\section*{Leading Trotter error and the Takahashi--Imada correction}

\subsection*{Problem}

Consider $N$ distinguishable nuclei of mass $m$, with $d=3N$ Cartesian coordinates $q$ and the Hamiltonian
\begin{equation}
H=K+V(q),\qquad K=-\kappa\nabla^2,\qquad \kappa=\frac{\hbar^2}{2m}.
\end{equation}
With $\beta=1/k_BT$, let $Z=\mathrm{Tr}\,e^{-\beta H}$, $F=-\beta^{-1}\ln Z$ and $\langle A\rangle=\mathrm{Tr}(e^{-\beta H}A)/Z$. The primitive path integral with $P$ beads and step $\epsilon=\beta/P$ is
\begin{equation}\label{eq:ring}
Z_P=\Big(\frac{m}{2\pi\hbar^2\epsilon}\Big)^{dP/2}\int dq_1\cdots dq_P\,
\exp\Big\{-\sum_{j=1}^{P}\Big[\frac{m|q_{j+1}-q_j|^2}{2\hbar^2\epsilon}+\epsilon V(q_j)\Big]\Big\},
\end{equation}
where $q_{P+1}=q_1$, and $F_P=-\beta^{-1}\ln Z_P$. Two statements are to be derived. The first is
\begin{equation}\label{eq:claim1}
F_P-F=-\frac{\beta^2\hbar^2}{24\,mP^2}\,\big\langle|\nabla V|^2\big\rangle+O(P^{-4}).
\end{equation}
The second is that the free energy $F_P^{\mathrm{TI}}$, obtained by replacing $V$ on each bead by the Takahashi--Imada potential $U$, has no error of order $P^{-2}$:
\begin{equation}\label{eq:claim2}
U=V+\frac{\beta^2\hbar^2}{24\,mP^2}\,|\nabla V|^2,\qquad F_P^{\mathrm{TI}}-F=O(P^{-4}).
\end{equation}

\begin{enumerate}
\item[(a)] Derive both statements by operator algebra.
\item[(b)] Derive them again by averaging a periodically kicked diffusion equation.
\item[(c)] State what each route assumes.
\item[(d)] Compare the case $P=1$ with the Wigner--Kirkwood term.
\item[(e)] Evaluate the errors for a harmonic model of diamond at 300 K.
\end{enumerate}

\subsection*{Conventions}

The potential is real, smooth and bounded below. It confines the nuclei, so that $H$ has discrete levels $E_n$ and both $Z$ and $Z_P$ are finite. The limit is $P\to\infty$ at fixed $\beta$, $m$ and $V$, and the order symbols refer to asymptotic expansions in that limit. Imaginary time $\tau$ and the step $\epsilon$ have the dimension of inverse energy. Define the multiplication operator
\begin{equation}\label{eq:W}
W=\kappa|\nabla V|^2=\frac{\hbar^2}{2m}|\nabla V|^2 .
\end{equation}
In this notation the leading term of \eqref{eq:claim1} is $-\epsilon^2\langle W\rangle/12$, and $U=V+\epsilon^2W/12$.

\subsection*{(a) First derivation: the effective Hamiltonian of one step}

\textbf{Step 1. The ring as a trace.} The free kernel is
\begin{equation}\label{eq:free}
\langle q|e^{-\epsilon K}|q'\rangle=\Big(\frac{m}{2\pi\hbar^2\epsilon}\Big)^{d/2}\exp\Big(-\frac{m|q-q'|^2}{2\hbar^2\epsilon}\Big).
\end{equation}
Share each factor $e^{-\epsilon V(q_j)}$ of \eqref{eq:ring} equally between the two links that meet at bead $j$. The integrals over the beads then form an operator product:
\begin{equation}\label{eq:S}
Z_P=\mathrm{Tr}\,S(\epsilon)^P,\qquad S(\epsilon)=e^{-\epsilon V/2}\,e^{-\epsilon K}\,e^{-\epsilon V/2}.
\end{equation}

\textbf{Step 2. Parity in the step.} Treat $S$ as a formal power series in $\epsilon$ and define $H_\epsilon$ by $S=e^{-\epsilon H_\epsilon}$. In the product $S(\epsilon)S(-\epsilon)$ the factors cancel in pairs from the middle outwards, so the product equals 1. Hence $\ln S(-\epsilon)=-\ln S(\epsilon)$, and $H_\epsilon$ is even in $\epsilon$. Since $S=1-\epsilon H+O(\epsilon^2)$,
\begin{equation}\label{eq:Heps}
H_\epsilon=H+\epsilon^2H_2+O(\epsilon^4),\qquad Z_P=\mathrm{Tr}\,e^{-\beta H_\epsilon}.
\end{equation}

\textbf{Step 3. The coefficient $H_2$.} Multiply the three exponential series in \eqref{eq:S}, keeping the order of the factors. The coefficient of $-\epsilon^3$ is
\begin{equation}
\frac{K^3}{6}+\frac{K^2V+VK^2}{4}+\frac{V^2K+KV^2}{8}+\frac{VKV}{4}+\frac{V^3}{6}.
\end{equation}
In $\exp(-\epsilon H-\epsilon^3H_2-\cdots)$ the same coefficient is $H^3/6+H_2$, and $H^3$ contains each of the eight ordered products of three factors $K$ or $V$ once. Subtraction gives
\begin{align}
H_2&=\frac{K^2V-2KVK+VK^2}{12}-\frac{V^2K-2VKV+KV^2}{24}\nonumber\\
&=\frac1{12}[K,[K,V]]+\frac1{24}[V,[K,V]].
\end{align}
Insert $K=H-V$ in the outer position of the first commutator:
\begin{equation}\label{eq:H2}
H_2=\frac1{12}[H,[K,V]]-\frac1{24}[V,[K,V]].
\end{equation}

\textbf{Step 4. The double commutator.} For a smooth function $\phi$ the product rule gives
\begin{equation}\label{eq:KV}
[K,V]\phi=-\kappa\big(\phi\,\nabla^2V+2\nabla V\cdot\nabla\phi\big).
\end{equation}
Applied to $V\phi$, the same formula gives $[K,V](V\phi)=V[K,V]\phi-2\kappa|\nabla V|^2\phi$. Therefore
\begin{equation}\label{eq:double}
[V,[K,V]]=2W,\qquad H_2=\frac1{12}[H,[K,V]]-\frac{W}{12}.
\end{equation}

\textbf{Step 5. The trace.} For a perturbation $\delta H$, Duhamel's formula reads
\begin{equation}
e^{-\beta(H+\delta H)}=e^{-\beta H}-\int_0^\beta d\tau\,e^{-(\beta-\tau)H}\,\delta H\,e^{-\tau H}+O(\delta H^2).
\end{equation}
By cyclicity, the trace of the integrand is $Z\langle\delta H\rangle$ for every $\tau$. With $\delta H=\epsilon^2H_2+O(\epsilon^4)$ the quadratic term is of order $\epsilon^4$, so
\begin{equation}\label{eq:trace}
Z_P=Z\big[1-\beta\epsilon^2\langle H_2\rangle+O(\epsilon^4)\big],\qquad F_P-F=\epsilon^2\langle H_2\rangle+O(\epsilon^4).
\end{equation}
A commutator with $H$ has zero thermal average, because $\mathrm{Tr}(e^{-\beta H}HA)=\mathrm{Tr}(e^{-\beta H}AH)$. The first term of $H_2$ thus drops out, and
\begin{equation}
F_P-F=-\frac{\epsilon^2}{12}\langle W\rangle+O(\epsilon^4).
\end{equation}
With $\epsilon=\beta/P$ and \eqref{eq:W}, this is \eqref{eq:claim1}. A confining potential is not constant, so $\langle W\rangle>0$ and $F_P$ approaches $F$ from below.

\textbf{Step 6. The correction.} Repeat the construction with $V+a\epsilon^2W$ in place of $V$, where $a$ is a number. The first term of $H_\epsilon$ gains $a\epsilon^2W$. The operator $H_2$ is a polynomial in the potential and changes by $O(\epsilon^2)$, which affects $H_\epsilon$ at order $\epsilon^4$. Thus
\begin{equation}\label{eq:Ha}
H_\epsilon=H+\epsilon^2\Big(a-\frac1{12}\Big)W+\frac{\epsilon^2}{12}[H,[K,V]]+O(\epsilon^4).
\end{equation}
By Step 5 the free-energy error is $\epsilon^2(a-1/12)\langle W\rangle+O(\epsilon^4)$. The term in $\epsilon^2$ vanishes for $a=1/12$ and for no other value. This is \eqref{eq:claim2}.

\textbf{Step 7. What remains in the corrected step.} For $a=1/12$, equation \eqref{eq:Ha} can be written as
\begin{equation}
H_\epsilon=e^{-X}He^{X}+O(\epsilon^4),\qquad X=\frac{\epsilon^2}{12}[K,V].
\end{equation}
The similarity transformation cancels in the trace, but it acts on an observable. For a smooth function $g(q)$, the average over one bead of the corrected ring is $\langle e^{X}ge^{-X}\rangle+O(\epsilon^4)$. Equation \eqref{eq:KV} gives $[[K,V],g]=-2\kappa\nabla V\cdot\nabla g$, and hence
\begin{equation}\label{eq:bead}
\langle g\rangle_P^{\mathrm{TI}}=\langle g\rangle-\frac{\epsilon^2\hbar^2}{12m}\langle\nabla V\cdot\nabla g\rangle+O(\epsilon^4).
\end{equation}
The fourth-order accuracy of the trace therefore does not extend to the bead distribution. It is restored for $\langle g\rangle$ by averaging $g+(\epsilon^2\hbar^2/12m)\nabla V\cdot\nabla g$ over the corrected ring.

\subsection*{(b) Second derivation: averaging a kicked diffusion equation}

\textbf{Step 1. The ring as a periodic process.} The Gaussian attached to each link of \eqref{eq:ring} is the Green function, over a time $\epsilon$, of the diffusion equation $\partial_\tau\psi=\kappa\nabla^2\psi$. Let a function $\psi(q,\tau)$ obey this equation between the times $\tau=j\epsilon$, and let it receive at each of these times the kick
\begin{equation}\label{eq:kick}
\psi(q,j\epsilon+0)=e^{-\epsilon V(q)}\,\psi(q,j\epsilon-0).
\end{equation}
The map over one period is an integral operator, and \eqref{eq:ring} is the cyclic integral of $P$ copies of its kernel. This kernel is similar to a symmetric one, which is positive because the Fourier transform of a Gaussian is positive. Its eigenvalues can therefore be written as $e^{-\epsilon E_n(\epsilon)}$ with real $E_n(\epsilon)$, and
\begin{equation}\label{eq:levelsum}
Z_P=\sum_n e^{-\beta E_n(\epsilon)}.
\end{equation}
The task is reduced to finding the levels $E_n(\epsilon)$.

\textbf{Step 2. Removing the kicks.} Let $u$ be the fractional part of $\tau/\epsilon$, and introduce a sawtooth $r$ and a new unknown $\phi$:
\begin{equation}
r(u)=\frac12-u,\qquad \psi=e^{-\epsilon rV}\phi .
\end{equation}
At a kick, $r$ jumps from $-1/2$ to $+1/2$. The prefactor is then multiplied by $e^{-\epsilon V}$, which accounts for the whole jump \eqref{eq:kick}, so $\phi$ is continuous in $\tau$. Between kicks $\partial_\tau(\epsilon r)=-1$, and differentiation gives
\begin{align}
\partial_\tau\psi&=e^{-\epsilon rV}\big(\partial_\tau\phi+V\phi\big),\\
\nabla^2\psi&=e^{-\epsilon rV}\big[\nabla^2\phi-\epsilon r\,(2\nabla V\cdot\nabla\phi+\phi\,\nabla^2V)+\epsilon^2r^2|\nabla V|^2\phi\big].
\end{align}
The diffusion equation becomes
\begin{equation}\label{eq:smooth}
\partial_\tau\phi=-\big(H+\epsilon rL-\epsilon^2r^2W\big)\phi,\qquad L=\kappa\big(2\nabla V\cdot\nabla+\nabla^2V\big).
\end{equation}
No term has been dropped. The kicks have been replaced by two periodic terms of orders $\epsilon$ and $\epsilon^2$.

\textbf{Step 3. Mean and oscillating parts.} An eigenfunction of the one-period map generates a solution that is multiplied by $e^{-\epsilon E}$ in each period, where $E$ stands for one of the $E_n(\epsilon)$. Hence $\phi=e^{-E\tau}\chi(q,u)$, with $\chi$ continuous and of period 1 in $u$. Equation \eqref{eq:smooth} turns into
\begin{equation}\label{eq:chi}
\partial_u\chi=-\epsilon\big(H-E+\epsilon rL-\epsilon^2r^2W\big)\chi .
\end{equation}
Denote the mean over $0<u<1$ by a bar. The sawtooth has
\begin{equation}
\overline{r}=0,\qquad \overline{r^2}=\int_0^1\Big(\frac12-u\Big)^2du=\frac1{12}.
\end{equation}
Split $\chi=\chi_0+\eta$, where $\chi_0=\overline{\chi}$ is normalised to 1 and $\overline{\eta}=0$. The mean of the left side of \eqref{eq:chi} vanishes by periodicity, so
\begin{equation}\label{eq:mean}
\Big(H-\frac{\epsilon^2}{12}W-E\Big)\chi_0=-\epsilon L\,\overline{r\eta}+\epsilon^2W\,\overline{r^2\eta}.
\end{equation}
Subtracting the mean from \eqref{eq:chi} leaves the equation of the oscillating part:
\begin{align}
\partial_u\eta={}&-\epsilon(H-E)\eta-\epsilon^2rL\chi_0-\epsilon^2L\big(r\eta-\overline{r\eta}\big)\nonumber\\
&+\epsilon^3W\Big[\Big(r^2-\frac1{12}\Big)\chi_0+r^2\eta-\overline{r^2\eta}\Big].\label{eq:osc}
\end{align}

\textbf{Step 4. The size of the oscillating part.} Expand $\eta$ in powers of $\epsilon$. At order $\epsilon^0$, equation \eqref{eq:osc} says that the leading coefficient is independent of $u$. Its mean is zero, so it vanishes. The same argument then removes the coefficient of $\epsilon^1$. At order $\epsilon^2$ the source $-rL\chi_0$ enters, and integration gives
\begin{equation}\label{eq:eta}
\eta=-\epsilon^2R(u)\,L\chi_0+O(\epsilon^3),\qquad R(u)=\frac1{24}-\frac{r^2}{2}.
\end{equation}
Here $R$ is the periodic function with $dR/du=r$ and $\overline{R}=0$.

Now insert \eqref{eq:eta} on the right side of \eqref{eq:mean}. The second term is of order $\epsilon^4$. The first is $\epsilon^3\,\overline{rR}\,L^2\chi_0+O(\epsilon^4)$, and its leading coefficient vanishes:
\begin{equation}\label{eq:rR}
\overline{rR}=\int_0^1R\,\frac{dR}{du}\,du=\frac{R(1)^2-R(0)^2}{2}=0.
\end{equation}
The mean part therefore satisfies
\begin{equation}\label{eq:averaged}
\Big(H-\frac{\epsilon^2}{12}W\Big)\chi_0=E\chi_0+O(\epsilon^4).
\end{equation}
The factor $1/24$ of \eqref{eq:claim1} appears here as the product of the $1/2$ in $\kappa$ and the mean square $1/12$ of the sawtooth.

\textbf{Step 5. Levels and free energy.} Apply first-order Rayleigh--Schr\"odinger perturbation theory to \eqref{eq:averaged}. Within a degenerate level of $H$, choose the eigenstates $|n\rangle$ so that $W$ is diagonal. The second order of the perturbation is proportional to $\epsilon^4$, and so
\begin{equation}\label{eq:levels}
E_n(\epsilon)=E_n-\frac{\epsilon^2}{12}\langle n|W|n\rangle+O(\epsilon^4).
\end{equation}
Substitution in \eqref{eq:levelsum} gives
\begin{equation}
Z_P=\sum_ne^{-\beta E_n}\Big[1+\frac{\beta\epsilon^2}{12}\langle n|W|n\rangle+O(\epsilon^4)\Big]
=Z\Big[1+\frac{\beta\epsilon^2}{12}\langle W\rangle+O(\epsilon^4)\Big].
\end{equation}
Taking $-\beta^{-1}$ times the logarithm yields $F_P-F=-\epsilon^2\langle W\rangle/12+O(\epsilon^4)$, which is \eqref{eq:claim1}.

\textbf{Step 6. The correction.} Let the kicks be made with $U=V+\epsilon^2W/12$. Steps 1 to 4 hold with $U$ in place of $V$, and the operator on the left of \eqref{eq:averaged} becomes
\begin{equation}
K+U-\frac{\epsilon^2}{12}\kappa|\nabla U|^2
=H+\frac{\epsilon^2}{12}W-\frac{\epsilon^2}{12}\big[W+O(\epsilon^2)\big]=H+O(\epsilon^4).
\end{equation}
Each level of the corrected ring is thus $E_n+O(\epsilon^4)$. The sum \eqref{eq:levelsum} equals $Z+O(\epsilon^4)$, which is \eqref{eq:claim2}.

\subsection*{(c) What each route assumes}

\textbf{Common premises.} Both routes use distinguishable nuclei, equal steps, a closed ring, a constant mass and a smooth confining potential that acts by multiplication. Both require the thermal averages that multiply $\epsilon^2$ and $\epsilon^4$ to be finite, among them $\langle|\nabla V|^2\rangle$. Equal masses are a matter of notation. Scaling the coordinates of nucleus $i$ by $(m_i/m)^{1/2}$ reduces unequal masses to the case treated, with $W=\sum_i\hbar^2|\nabla_iV|^2/2m_i$.

\textbf{The operator route.} This route rests on three further premises.
\begin{enumerate}
\item The operators $K$ and $V$ are unbounded, so \eqref{eq:Heps} is a formal series. It is assumed to give the asymptotic expansion of the trace when inserted term by term.
\item The trace is assumed to be cyclic for the products in Step 5 of (a). This is the property that removes $[H,[K,V]]$.
\item The step can be put in the symmetric form \eqref{eq:S}. This symmetry excludes all odd powers of $\epsilon$.
\end{enumerate}
No individual eigenvalue is followed. Once $Z_P$ is defined by \eqref{eq:S}, equations \eqref{eq:H2} and \eqref{eq:trace} follow without the differential form of $K$. With that definition they give $F_P-F=-\epsilon^2\langle[V,[K,V]]\rangle/24+O(\epsilon^4)$ for any splitting $H=K+V$ that meets these premises. The route also supplies the bead average \eqref{eq:bead}.

\textbf{The averaging route.} This route uses neither the logarithm of an operator product nor its parity. Its further premises are the following.
\begin{enumerate}
\item Free propagation is diffusion. Because the equation is of second order in $q$, the transformed equation \eqref{eq:smooth} ends at $\epsilon^2$.
\item The levels $E_n(\epsilon)$ tend to the $E_n$ one to one, with multiplicities. They and their eigenfunctions have asymptotic expansions in $\epsilon$.
\item Repeated action of $H$, $L$ and $W$ on these eigenfunctions gives functions of finite norm. This allows \eqref{eq:osc} to be ordered in powers of $\epsilon$.
\item The remainders in \eqref{eq:levels} can be summed with the Boltzmann weights without changing their order.
\end{enumerate}
The absence of a term in $\epsilon^3$ follows here from \eqref{eq:rR}. The route gives the error and its cancellation level by level, before any thermal sum is taken.

\subsection*{(d) One bead and the Wigner--Kirkwood term}

For $P=1$ the spring term in \eqref{eq:ring} vanishes, so $F_1$ is the classical free energy $F_{\mathrm{cl}}$. Equation \eqref{eq:claim1} is an expansion for large $P$ at fixed $\hbar$. The comparison at $P=1$ needs an expansion in $\hbar$ at fixed $P$, which is obtained as follows.

Write $q_j=q_c+\delta_j$, with the centroid $q_c$ chosen so that $\sum_j\delta_j=0$. Under the spring weight, the orthonormal Fourier modes $k=1,\dots,P-1$ of the ring are independent Gaussians of variance $\epsilon\hbar^2/[4m\sin^2(\pi k/P)]$ in each Cartesian direction. With $\sum_{k=1}^{P-1}\sin^{-2}(\pi k/P)=(P^2-1)/3$, the variance of one component of $\delta_j$ is
\begin{equation}
\sigma_P^2=\frac1P\sum_{k=1}^{P-1}\frac{\epsilon\hbar^2}{4m\sin^2(\pi k/P)}=\frac{\beta\hbar^2}{12m}\Big(1-\frac1{P^2}\Big).
\end{equation}
Expand $\epsilon\sum_jV(q_j)$ about $q_c$. The linear term is zero by the choice of $q_c$, each $\delta_j$ is of order $\hbar$, and odd Gaussian moments vanish. Integration over the internal modes therefore leaves a classical partition function with the potential $V+\frac12\sigma_P^2\nabla^2V+O(\hbar^4)$.

Let $\langle\cdots\rangle_{\mathrm{cl}}$ be the average with weight $e^{-\beta V}$. Integration by parts, with vanishing boundary terms, gives $\langle\nabla^2V\rangle_{\mathrm{cl}}=\beta\langle|\nabla V|^2\rangle_{\mathrm{cl}}$. Hence
\begin{equation}\label{eq:hbar}
F_P=F_{\mathrm{cl}}+\Big(1-\frac1{P^2}\Big)\Delta_{\mathrm{WK}}+O(\hbar^4),\qquad
\Delta_{\mathrm{WK}}=\frac{\beta^2\hbar^2}{24m}\big\langle|\nabla V|^2\big\rangle_{\mathrm{cl}}.
\end{equation}
The Wigner--Kirkwood expansion for a smooth potential is $F=F_{\mathrm{cl}}+\Delta_{\mathrm{WK}}+O(\hbar^4)$, in agreement with the limit $P\to\infty$ of \eqref{eq:hbar}. Subtraction gives, for every $P$,
\begin{equation}
F_P-F=-\frac{\Delta_{\mathrm{WK}}}{P^2}+O(\hbar^4).
\end{equation}
At $P=1$ the leading Trotter error, evaluated with the classical average, is thus minus the Wigner--Kirkwood term. The one-bead corrected integral is a classical integral with potential $V+\beta^2W/12$. To first order in $W$ its free energy is $F_{\mathrm{cl}}+\Delta_{\mathrm{WK}}$, so it reproduces $F$ through order $\hbar^2$.

\subsection*{(e) A harmonic model of diamond at 300 K}

\textbf{One mode.} Take $V=m\omega^2q^2/2$ in one dimension, and set $x=\beta\hbar\omega$ and $y=x/P$. The Fourier modes of the ring diagonalise \eqref{eq:ring}:
\begin{equation}\label{eq:osc1}
Z_P=\prod_{k=0}^{P-1}\Big(y^2+4\sin^2\frac{\pi k}{P}\Big)^{-1/2}=\frac1{2\sinh(P\theta/2)},\qquad \theta=2\,\mathrm{arsinh}\frac y2 .
\end{equation}
The second equality uses $y^2=2\cosh\theta-2$ and the identity $\prod_k[2\cosh\theta-2\cos(2\pi k/P)]=4\sinh^2(P\theta/2)$. Since $Z=1/[2\sinh(x/2)]$,
\begin{equation}\label{eq:err}
F_P-F=\frac1\beta\ln\frac{\sinh(P\theta/2)}{\sinh(x/2)}.
\end{equation}
The correction multiplies $\omega^2$ by $1+y^2/12$. Equation \eqref{eq:err} therefore gives $F_P^{\mathrm{TI}}-F$ when $\theta$ is replaced by
\begin{equation}\label{eq:thetaTI}
\theta_{\mathrm{TI}}=2\,\mathrm{arsinh}\Big(\frac y2\sqrt{1+\frac{y^2}{12}}\Big).
\end{equation}
The expansions are $\theta=y-y^3/24+O(y^5)$ and $\theta_{\mathrm{TI}}=y-y^5/720+O(y^7)$. A small change $\delta\theta$ changes \eqref{eq:err} by $(P\,\delta\theta/2\beta)\coth(x/2)$, so
\begin{align}
F_P-F&=-\frac{C_2}{P^2}+O(P^{-4}),& C_2&=\frac{x^3}{48\beta}\coth\frac x2,\label{eq:C2}\\
F_P^{\mathrm{TI}}-F&=-\frac{C_4}{P^4}+O(P^{-6}),& C_4&=\frac{x^5}{1440\beta}\coth\frac x2.\label{eq:C4}
\end{align}
Inserting $\langle|\nabla V|^2\rangle=m^2\omega^4\langle q^2\rangle$ and $\langle q^2\rangle=(\hbar/2m\omega)\coth(x/2)$ in \eqref{eq:claim1} gives the same $C_2$.

At $P=1$ three quantities are to be compared: $C_2$, the full quantum correction $\Delta=F-F_1$, and the Wigner--Kirkwood term. The last two are
\begin{equation}\label{eq:Delta}
\Delta=\frac1\beta\ln\frac{\sinh(x/2)}{x/2}=\frac1\beta\sum_{n=1}^\infty\ln\Big(1+\frac{x^2}{4\pi^2n^2}\Big),\qquad \Delta_{\mathrm{WK}}=\frac{x^2}{24\beta},
\end{equation}
where Euler's product for $\sinh$ has been used. The inequality $\ln(1+z)<z$ for $z>0$ and the sum $\sum_n n^{-2}=\pi^2/6$ give $\Delta<\Delta_{\mathrm{WK}}$. Also $C_2/\Delta_{\mathrm{WK}}=(x/2)\coth(x/2)>1$. For every $x>0$, therefore,
\begin{equation}\label{eq:order}
\Delta<\Delta_{\mathrm{WK}}<C_2,
\end{equation}
and the ratios of the three tend to 1 as $x\to0$. The singularities of \eqref{eq:Delta} nearest the origin lie at $x=\pm2\pi i$, so the series of $\Delta$ in powers of $\hbar$ has radius of convergence $2\pi$ in $x$.

\textbf{The crystal.} Assume a harmonic solid with three modes per atom and a Debye spectrum. Take the compiled Debye temperature of diamond, $\Theta_D=2250$ K (R\aa sander 2015). For a single optical mode take the compiled transverse optical wavenumber $\tilde\nu=1332$ cm$^{-1}$ (arXiv:cond-mat/0412643). Neither value is listed with a temperature, and both are assumed to apply at 300 K. The results below belong to this model.

The normal coordinates separate $K$, $V$ and $|\nabla V|^2$ into sums over modes. A quantity $f(x)$ of one mode thus contributes, per atom,
\begin{equation}\label{eq:debye}
f_{\mathrm{atom}}=9\int_0^1t^2f(x_Dt)\,dt,\qquad x_D=\frac{\Theta_D}{T}.
\end{equation}
In particular $\Delta_{\mathrm{WK}}=3x_D^2k_BT/40$ per atom. Here $k_BT=25.9$ meV and $x_D=7.50$, while the optical mode has $x_O=hc\tilde\nu/k_BT=6.39$. Equations \eqref{eq:C2} and \eqref{eq:Delta} give the following values.

\begin{center}
\begin{tabular}{lcc}
\hline
 & Debye solid (meV per atom) & Optical mode (meV)\\
\hline
$\Delta=F-F_1$ & 86.5 & 34.6\\
$\Delta_{\mathrm{WK}}$ & 109 & 44.0\\
$C_2$ & 343 & 141\\
\hline
\end{tabular}
\end{center}

Both columns obey \eqref{eq:order}. For the Debye solid the Wigner--Kirkwood term exceeds the full quantum correction by 26 per cent. The coefficient $C_2$ is 3.14 times the Wigner--Kirkwood term, and this factor is the ratio of the quantum to the classical mean square force.

The integral \eqref{eq:debye} multiplies the coefficient of $x^{2l}$ by $9/(2l+3)$, which leaves the radius of convergence unchanged. Both $x_D$ and $x_O$ exceed $2\pi$, so the Wigner--Kirkwood series diverges at 300 K for the Debye solid and for the optical mode.

\textbf{Convergence with the number of beads.} Integrating \eqref{eq:err} according to \eqref{eq:debye}, with $\theta$ from \eqref{eq:osc1} or \eqref{eq:thetaTI}, gives the errors below in meV per atom. The last row holds the limits $-C_2$ and $-C_4$ from \eqref{eq:C2} and \eqref{eq:C4}.

\begin{center}
\begin{tabular}{ccccc}
\hline
$P$ & $F_P-F$ & $P^2(F_P-F)$ & $F_P^{\mathrm{TI}}-F$ & $P^4(F_P^{\mathrm{TI}}-F)$\\
\hline
1 & $-86.5$ & $-86.5$ & $-37.1$ & $-37.1$\\
2 & $-44.6$ & $-178$ & $-9.78$ & $-157$\\
4 & $-16.9$ & $-270$ & $-1.30$ & $-332$\\
8 & $-5.00$ & $-320$ & $-0.106$ & $-435$\\
16 & $-1.32$ & $-337$ & $-0.00715$ & $-469$\\
32 & $-0.333$ & $-341$ & $-0.00046$ & $-478$\\
$\infty$ & 0 & $-343$ & 0 & $-481$\\
\hline
\end{tabular}
\end{center}

For a tolerance $\delta F=1$ meV per atom, the leading terms require $P>(C_2/\delta F)^{1/2}$ without the correction and $P>(C_4/\delta F)^{1/4}$ with it. These conditions give 19 and 5 beads, respectively. In each case the full expression \eqref{eq:err}, integrated over the Debye spectrum, meets the tolerance at that number of beads and misses it with one bead fewer.

On logarithmic axes the primitive and corrected errors bend onto straight lines of slopes $-2$ and $-4$, so the corrected ring reaches the tolerance with far fewer beads. The curves show the magnitude of \eqref{eq:err}, with $\theta$ or $\theta_{\mathrm{TI}}$ and with $P$ treated as continuous, integrated over the Debye spectrum for $\Theta_D=2250$ K and $T=300$ K. The leading terms $C_2/P^2$ and $C_4/P^4$ lie above the full errors and overestimate them most at small $P$.

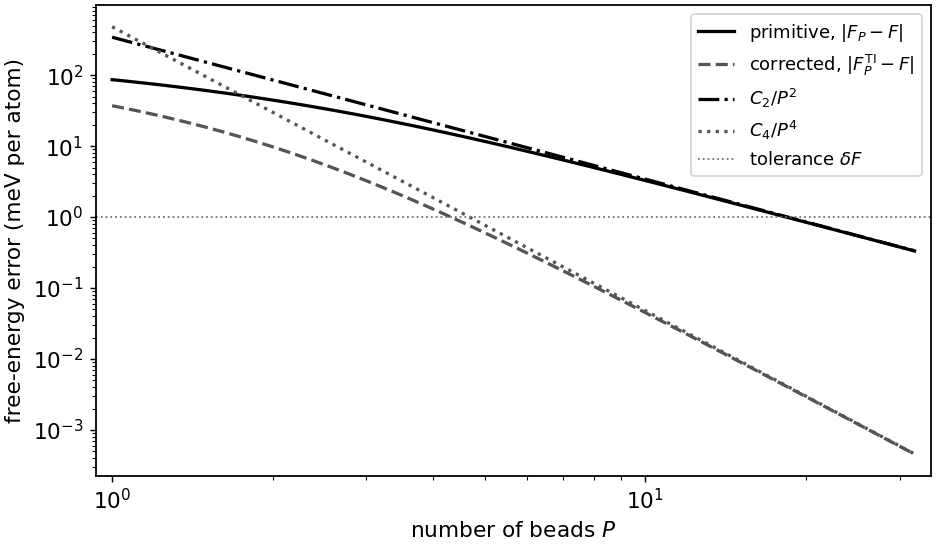

